\section{Uniform-gas limit of B3PW91, PBE0 and B3LYP}

For a uniform electron gas in its Fermi-sphere state, B3PW91 and PBE0 give the exchange-correlation energy of the local spin-density approximation (LSDA), whatever fraction $a\ge 0$ of Fock exchange they contain. B3LYP gives the LSDA exchange energy too, but a different correlation energy, because its LYP part does not reduce to LSDA correlation at zero gradient. This page derives both statements.

\subsection{Premises and conventions}

Hartree atomic units are used, and $\epsilon$ denotes an energy per electron. The gas has constant spin densities $n_\uparrow,n_\downarrow$ and a uniform neutralising background, which cancels the Hartree energy. Define
\begin{equation}
n=n_\uparrow+n_\downarrow,\quad
\zeta=\frac{n_\uparrow-n_\downarrow}{n},\quad
n=\frac{3}{4\pi r_s^3},\quad
k_\sigma=(6\pi^2 n_\sigma)^{1/3},\quad
k_F=(3\pi^2 n)^{1/3}.
\end{equation}
The state considered is the determinant of plane waves with $k<k_\sigma$ for each spin, in the limit of infinite volume $V$. States that break translational symmetry are outside the premises.

The two three-parameter hybrids are
\begin{align}
E_{xc}^{\rm B3PW91}&=E_x^{\rm LSDA}+a\,(E_x^{\rm F}-E_x^{\rm LSDA})+a_x\Delta E_x^{\rm B88}
+E_c^{\rm PW92}+a_c\,\Delta E_c^{\rm PW91},\label{b3pw}\\
E_{xc}^{\rm B3LYP}&=E_x^{\rm LSDA}+a\,(E_x^{\rm F}-E_x^{\rm LSDA})+a_x\Delta E_x^{\rm B88}
+(1-a_c)E_c^{\rm VWN}+a_cE_c^{\rm LYP},\label{b3lyp}
\end{align}
with $a=0.20$, $a_x=0.72$ and $a_c=0.81$. The third hybrid is
\begin{equation}
E_{xc}^{\rm PBE0}=E_x^{\rm PBE}+a\,(E_x^{\rm F}-E_x^{\rm PBE})+E_c^{\rm PBE},\qquad a=\tfrac14 .
\label{pbe0}
\end{equation}
Here $E_x^{\rm F}$ is the Fock exchange energy of the generalised Kohn--Sham determinant. PW92 and VWN are two parametrisations of the LSDA correlation energy. LSDA exchange is
\begin{equation}
E_x^{\rm LSDA}=-\frac32\left(\frac{3}{4\pi}\right)^{1/3}\sum_\sigma\int n_\sigma^{4/3}\,d^3r .
\label{lsdax}
\end{equation}

The gradient corrections enter through these properties:
\begin{itemize}
\item $\Delta E_x^{\rm B88}$ has an integrand proportional to $x_\sigma^2/(1+6\beta x_\sigma\sinh^{-1}x_\sigma)$, with $x_\sigma=|\nabla n_\sigma|/n_\sigma^{4/3}$. It is zero at zero gradient.
\item PBE exchange multiplies the LSDA integrand by an enhancement factor that equals 1 at zero gradient.
\item PW91 and PBE correlation are PW92 correlation plus a term that is zero at zero gradient.
\end{itemize}

\subsection{Step 1: Fock exchange of the uniform gas}

The density matrix of spin $\sigma$ depends on $u=|\mathbf r-\mathbf r'|$. The angular integral over $\mathbf k$ gives
\begin{equation}
\gamma_\sigma(u)=\frac{1}{2\pi^2u}\int_0^{k_\sigma}k\sin(ku)\,dk
=\frac{k_\sigma^3}{2\pi^2}\,\frac{j_1(y)}{y},\qquad y=k_\sigma u,
\end{equation}
where $j_1(y)=(\sin y-y\cos y)/y^2$. The Fock energy per volume is then
\begin{equation}
\frac{E_x^{\rm F}}{V}=-\frac12\sum_\sigma\int\frac{\gamma_\sigma(u)^2}{u}\,d^3u
=-2\pi\sum_\sigma\int_0^\infty u\,\gamma_\sigma^2\,du
=-\sum_\sigma\frac{k_\sigma^4}{2\pi^3}\int_0^\infty\frac{j_1(y)^2}{y}\,dy .
\end{equation}

To do the last integral, use $j_0=\sin y/y$ with $j_0'=-j_1$ and $j_1'=j_0-2j_1/y$:
\begin{equation}
\frac{d}{dy}\left(j_0^2+j_1^2\right)=-2j_0j_1+2j_1j_0-\frac{4j_1^2}{y}=-\frac{4j_1^2}{y}.
\end{equation}
The sum $j_0^2+j_1^2$ is 1 at $y=0$ and tends to 0 at infinity, so the integral equals $1/4$. Hence
\begin{equation}
\frac{E_x^{\rm F}}{V}=-\sum_\sigma\frac{k_\sigma^4}{8\pi^3}.
\label{fock}
\end{equation}

Insert $k_\sigma=(6\pi^2n_\sigma)^{1/3}$:
\begin{equation}
\frac{k_\sigma^4}{8\pi^3}=\frac{(6\pi^2)^{4/3}}{8\pi^3}\,n_\sigma^{4/3}
=\frac32\left(\frac{3}{4\pi}\right)^{1/3}n_\sigma^{4/3}.
\end{equation}
This is the integrand of \eqref{lsdax}. Therefore
\begin{equation}
E_x^{\rm F}=E_x^{\rm LSDA}\quad\text{for every }n_\uparrow,n_\downarrow .
\label{equal}
\end{equation}
Per electron, with $k_{\uparrow,\downarrow}=k_F(1\pm\zeta)^{1/3}$,
\begin{equation}
\epsilon_x=-\frac{3k_F}{8\pi}\left[(1+\zeta)^{4/3}+(1-\zeta)^{4/3}\right],
\qquad \epsilon_x(\zeta=0)=-\frac{3k_F}{4\pi}.
\end{equation}

\subsection{Step 2: the Fermi sphere solves the hybrid equations}

Equation \eqref{equal} was evaluated on filled Fermi spheres. A hybrid has a nonlocal exchange operator, so it must be shown that its own orbitals fill the same spheres.

By translational symmetry the local potentials are constants for each spin, and plane waves are eigenfunctions of the Fock operator. The eigenvalues are
\begin{equation}
\varepsilon_\sigma(k)=\frac{k^2}{2}+a\,\Sigma_\sigma(k)+\text{const},\qquad
\Sigma_\sigma(k)=-\int_{k'<k_\sigma}\frac{d^3k'}{(2\pi)^3}\,\frac{4\pi}{|\mathbf k-\mathbf k'|^2}.
\end{equation}
The angular integral gives
\begin{equation}
\Sigma_\sigma(k)=-\frac{1}{\pi k}\int_0^{k_\sigma}k'\ln\left|\frac{k+k'}{k-k'}\right|dk' .
\end{equation}
Set $x=k/k_\sigma$ and $y=k'/k_\sigma$. An antiderivative of $y\ln|(x+y)/(x-y)|$ with respect to $y$ is
\begin{equation}
xy+\frac{y^2-x^2}{2}\ln\left|\frac{x+y}{x-y}\right| ,
\end{equation}
which is zero at $y=0$ and continuous at $y=x$. Its value at $y=1$ gives
\begin{equation}
\Sigma_\sigma=-\frac{k_\sigma}{\pi}\,[1+L(x)],\qquad
L(x)=\frac{1-x^2}{2x}\ln\left|\frac{1+x}{1-x}\right| .
\label{sigma}
\end{equation}

For $x<1$, expanding the logarithm yields
\begin{equation}
L(x)=(1-x^2)\sum_{m=0}^\infty\frac{x^{2m}}{2m+1}=1-\sum_{m=1}^\infty\frac{2x^{2m}}{4m^2-1},
\end{equation}
which decreases as $x$ grows. For $x>1$, direct substitution gives $L(x)=-L(1/x)$. As $x$ grows, $1/x$ falls, $L(1/x)$ rises, and $L(x)$ again decreases. Since $L$ is continuous with $L(1)=0$, it decreases for all $x>0$.

Thus $\Sigma_\sigma(k)$ increases with $k$. For any $a\ge0$, so does $\varepsilon_\sigma(k)$. At fixed numbers of up and down electrons, the lowest orbitals are those with $k<k_\sigma$, and the Fermi-sphere determinant is self-consistent.

\paragraph{Equal energies do not mean equal eigenvalues.} Differentiating \eqref{lsdax} gives the LSDA exchange potential $-(6n_\sigma/\pi)^{1/3}=-k_\sigma/\pi$. Equation \eqref{sigma} gives the same value at $k=k_\sigma$, but $-2k_\sigma/\pi$ at $k=0$. The hybrid's occupied band is therefore wider than the LSDA band by $a k_\sigma/\pi$. The agreement in \eqref{equal} concerns the energy, while the band still depends on $a$.

\subsection{Step 3: B3PW91 and PBE0}

At zero gradient, $\Delta E_x^{\rm B88}=0$ and $\Delta E_c^{\rm PW91}=0$. Equation \eqref{equal} removes the term with $a$ from \eqref{b3pw}. For PBE0, $E_x^{\rm PBE}=E_x^{\rm LSDA}$ and $E_c^{\rm PBE}=E_c^{\rm PW92}$, and the term with $a$ in \eqref{pbe0} vanishes in the same way. Hence
\begin{equation}
\epsilon_{xc}^{\rm B3PW91}=\epsilon_{xc}^{\rm PBE0}=\epsilon_x(r_s,\zeta)+\epsilon_c^{\rm PW92}(r_s,\zeta)
\quad\text{for every }a\ge0 .
\label{good}
\end{equation}
Both functionals recover the uniform-gas energy as LSDA represents it. The accuracy of the correlation part is that of the PW92 parametrisation.

\subsection{Step 4: LYP at zero gradient}

The LYP correlation energy density, in the form with first derivatives alone, is
\begin{equation}
e_c^{\rm LYP}=-\frac{4a_L}{1+d_Ln^{-1/3}}\frac{n_\uparrow n_\downarrow}{n}
-a_Lb_L\,\omega\,n_\uparrow n_\downarrow\,2^{11/3}C_F\left(n_\uparrow^{8/3}+n_\downarrow^{8/3}\right)
+\text{gradient terms},
\end{equation}
\begin{equation}
\omega=\frac{n^{-11/3}e^{-c_Ln^{-1/3}}}{1+d_Ln^{-1/3}},\qquad
C_F=\frac{3}{10}(3\pi^2)^{2/3},
\end{equation}
with $a_L=0.04918$, $b_L=0.132$, $c_L=0.2533$ and $d_L=0.349$. The gradient terms are zero here. Substitute $n_{\uparrow,\downarrow}=n(1\pm\zeta)/2$. Then $4n_\uparrow n_\downarrow=n^2(1-\zeta^2)$, and the powers of two in the second term combine to $2^{11/3}\cdot2^{-2}\cdot2^{-8/3}=1/2$. Dividing by $n$ gives
\begin{equation}
\epsilon_c^{\rm LYP}=-\frac{a_L(1-\zeta^2)}{1+d_Ln^{-1/3}}
\left\{1+b_LC_F\,e^{-c_Ln^{-1/3}}\,\frac{(1+\zeta)^{8/3}+(1-\zeta)^{8/3}}{2}\right\}.
\label{lyp}
\end{equation}

\paragraph{Full polarisation.} The factor $1-\zeta^2$ makes $\epsilon_c^{\rm LYP}=0$ at $\zeta=\pm1$, at every density.

\paragraph{High density.} Write $n^{-1/3}=\lambda r_s$ with $\lambda=(4\pi/3)^{1/3}$. At $\zeta=0$, expansion of \eqref{lyp} in $r_s$ gives
\begin{equation}
\epsilon_c^{\rm LYP}=-a_L(1+b_LC_F)
+a_L\lambda\left[c_Lb_LC_F+d_L(1+b_LC_F)\right]r_s+O(r_s^2).
\end{equation}
This is a power series without a logarithm. Its limit for $r_s\to0$ is $-0.0678$ hartree.

\subsection{Step 5: B3LYP}

Equation \eqref{equal} and the vanishing B88 correction reduce \eqref{b3lyp} to
\begin{equation}
\epsilon_{xc}^{\rm B3LYP}=\epsilon_x+(1-a_c)\,\epsilon_c^{\rm VWN}+a_c\,\epsilon_c^{\rm LYP},
\qquad 1-a_c=0.19.
\label{main}
\end{equation}
Its deviation from LSDA with VWN correlation is
\begin{equation}
\epsilon_{xc}^{\rm B3LYP}-\epsilon_{xc}^{\rm LSDA}
=a_c\left(\epsilon_c^{\rm LYP}-\epsilon_c^{\rm VWN}\right),
\label{dev}
\end{equation}
which does not contain $a$. Changing the Fock fraction cannot repair it.

For the high-density limit the VWN function is needed. VWN here means the form V parametrisation. At $\zeta=0$, with $s=\sqrt{r_s}$, $X(s)=s^2+b_Vs+c_V$ and $Q=\sqrt{4c_V-b_V^2}$, it reads
\begin{multline}
\epsilon_c^{\rm VWN}=A\Big\{\ln\frac{s^2}{X(s)}+\frac{2b_V}{Q}\tan^{-1}\frac{Q}{2s+b_V}\\
-\frac{b_Vs_0}{X(s_0)}\Big[\ln\frac{(s-s_0)^2}{X(s)}+\frac{2(b_V+2s_0)}{Q}\tan^{-1}\frac{Q}{2s+b_V}\Big]\Big\},
\end{multline}
with $A=(1-\ln2)/\pi^2$, $b_V=3.72744$, $c_V=12.9352$ and $s_0=-0.10498$. As $s\to0$, the term $\ln s^2=\ln r_s$ diverges and all others stay finite. Hence
\begin{equation}
\epsilon_c^{\rm VWN}=A\ln r_s+O(1),\qquad
\epsilon_c^{\rm B3LYP}=(1-a_c)\,A\ln r_s+O(1).
\end{equation}
B3LYP keeps the fraction $1-a_c$ of the logarithm. At full polarisation it keeps the same fraction of the whole correlation energy, because LYP is then zero:
\begin{equation}
\epsilon_c^{\rm B3LYP}(r_s,\pm1)=(1-a_c)\,\epsilon_c^{\rm VWN}(r_s,\pm1).
\end{equation}

\subsection{Numerical illustration: two unpolarised uniform gases}

The first gas models the conduction electrons of a metal line, with an assumed $r_s=2.5$. The second is a more dilute model gas, with an assumed $r_s=5.0$. Both have $\zeta=0$. The results belong to the uniform-gas model.

B3PW91 and PBE0 need the PW92 function,
\begin{equation}
\epsilon_c^{\rm PW92}=-2A(1+\alpha_1r_s)\ln\left[1+\frac{1}{2A(\beta_1r_s^{1/2}+\beta_2r_s+\beta_3r_s^{3/2}+\beta_4r_s^2)}\right],
\end{equation}
with $\alpha_1=0.21370$, $\beta_1=7.5957$, $\beta_2=3.5876$, $\beta_3=1.6382$ and $\beta_4=0.49294$. Exchange follows from $k_F=(9\pi/4)^{1/3}/r_s$. The energies per electron, in eV, are:

\begin{center}
\begin{tabular}{lrr}
\hline
Quantity & Metal line & Dilute gas\\
\hline
$\epsilon_x$, all three hybrids & $-4.987$ & $-2.493$\\
$\epsilon_c$, B3PW91 and PBE0 (PW92) & $-1.098$ & $-0.768$\\
$\epsilon_c$, VWN & $-1.098$ & $-0.766$\\
$\epsilon_c$, LYP & $-0.632$ & $-0.368$\\
$\epsilon_c$, B3LYP & $-0.721$ & $-0.444$\\
Deviation \eqref{dev} & $0.377$ & $0.322$\\
\hline
\end{tabular}
\end{center}

For the dilute gas, B3LYP recovers 58.0\% of the VWN correlation energy. For the metal line the share is 65.6\%. In both gases the deviation is positive: B3LYP binds the uniform gas less strongly than LSDA does, and the whole difference comes from replacing the fraction $a_c$ of VWN correlation by LYP.

B3LYP correlation is weaker than VWN correlation at every density shown, and the gap widens towards small $r_s$. The curves give $\epsilon_c$ against $r_s$ on a logarithmic axis, for $\zeta=0$ and $a_c=0.81$, with the two model gases marked. Towards high density LYP levels off while VWN keeps falling logarithmically, so B3LYP falls with only the fraction $1-a_c$ of the VWN slope.

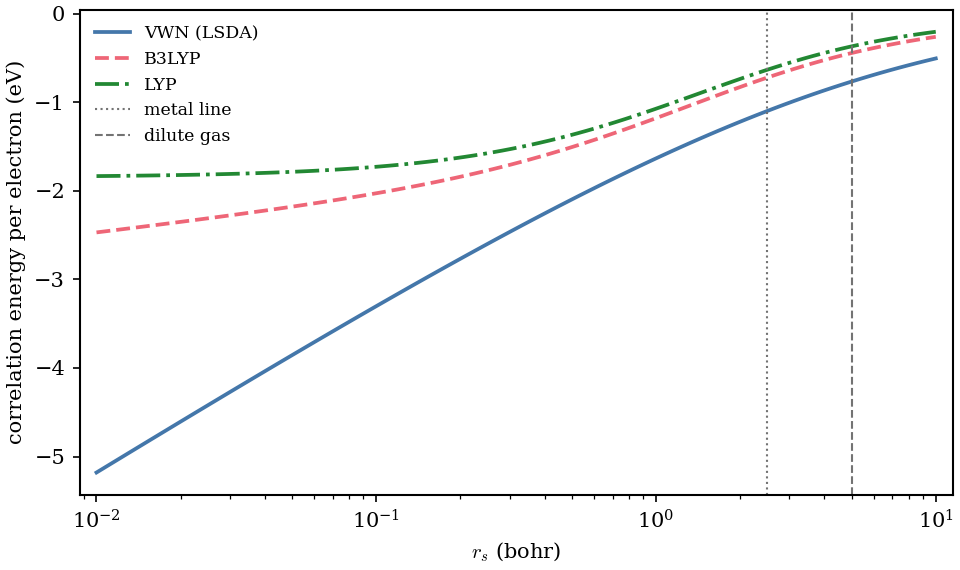

